Notes on one assumption: ions may touch the cavity

The screened kernel Gₑ(r) = exp(−κr)/(εr) gives, for a charge q at the centre of a spherical cavity of radius R,

G = −(q²/2R)[1 − 1/(ε(1 + κR))].

I want to know what this owes to letting the ionic atmosphere begin at r = R.

Conventions: Gaussian units, so e² stands for e²/(4πε₀) in SI. The cavity has permittivity 1, the solvent ε. The ions respond linearly (linearised Poisson-Boltzmann), and G is measured from the bare charge in vacuum.

Where it enters

Using Gₑ everywhere outside the cavity puts screening right up to the wall. I drop that and keep the centres of all mobile ions beyond a = R + δ. The shell R < r < a is then solvent without ions, and the potential is

r < R: φ = q/r + C
R < r < a: φ = q/(εr) + D
r > a: φ = B exp(−κr)/r.

Continuity of εφ′ at a gives B = q exp(κa)/[ε(1 + κa)]. The amplitude factor exp(κR)/(1 + κR) of the original model has become exp(κa)/(1 + κa). Continuity of φ at a, then at R, gives

D = −qκ/[ε(1 + κa)]
C = −(q/R)(1 − 1/ε) + D.

Linear response makes G = qC/2, hence

G(a) = −(q²/2R)(1 − 1/ε) − q²κ/[2ε(1 + κa)].

Setting a = R recovers the starting formula. Only the second, ionic term depends on a.

First correction

Subtracting the two energies,

ΔG = G(a) − G(R) = q²κ²δ/[2ε(1 + κR)(1 + κa)].

To first order in δ,

ΔG₁ = q²κ²δ/[2ε(1 + κR)²].

It is positive: pushing the atmosphere outwards weakens the stabilisation. With x = κδ/(1 + κR), ΔG₁ is x times the magnitude of the ionic term at a = R, and ΔG = ΔG₁/(1 + x). So x is the parameter I have to watch.

The total apparent charge Q, defined by Q/R = C so that it acts inside the cavity through the bare Coulomb kernel, shifts by

ΔQ₁ = qκ²Rδ/[ε(1 + κR)²].

Size for Mg²⁺ in MgCl₂

I take 0.005 M salt, fully dissociated, at 298 K. My model parameters are assumed: ε = 78, R = 2 Å and δ = 3 Å. With c the salt concentration, the sum of cᵢzᵢ² is 4c + 2c = 6c, so

κ² = 4πe²N_A(6c)/(εk_BT),

and 1/κ = 24.8 Å. With q = 2e I get:

ionic term at a = R: −1.33 kJ/mol
first correction ΔG₁: +0.149 kJ/mol, or 0.0603 k_BT
full difference ΔG: +0.134 kJ/mol
shift of apparent charge ΔQ₁: +2.15 × 10⁻⁴ e

Here x = 0.112, so the first correction removes 11.2 % of the ionic term. Against the whole G(R) = −1370 kJ/mol it is a fraction 1.09 × 10⁻⁴. In this model the contact assumption therefore matters far more for the salt effect than for the total solvation energy.

How far can the first correction be trusted as salt is added? The plot shows the ionic term for contact, with ΔG₁ added, and in full, against the MgCl₂ concentration at fixed T = 298 K, ε = 78, R = 2 Å and δ = 3 Å. The two corrected curves nearly coincide in dilute solution, but with more salt they separate, and the first correction takes away too much of the ionic term.

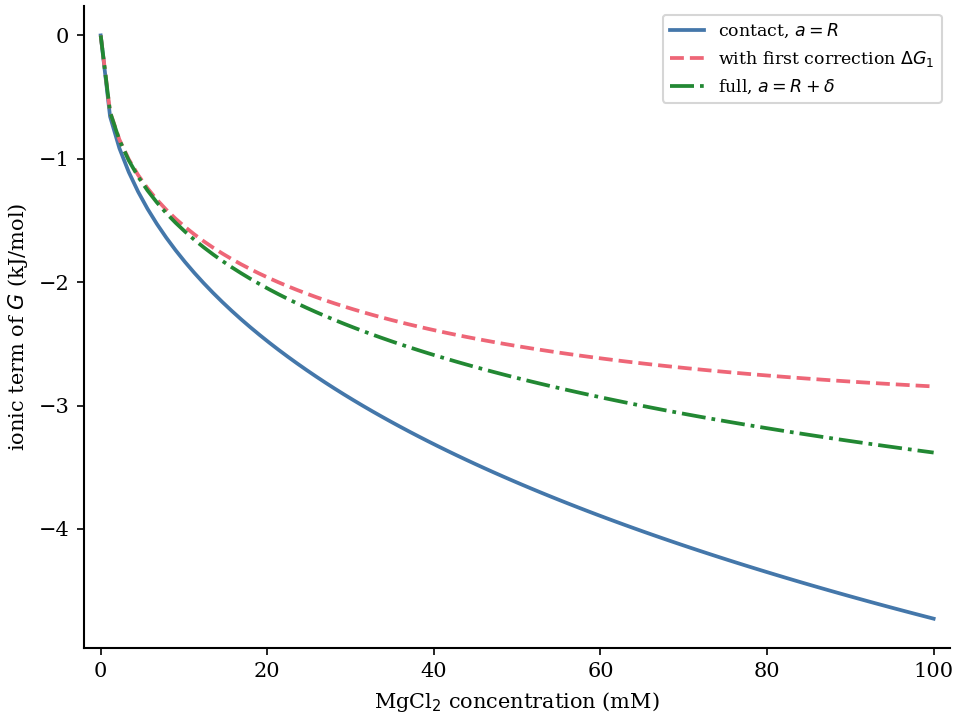

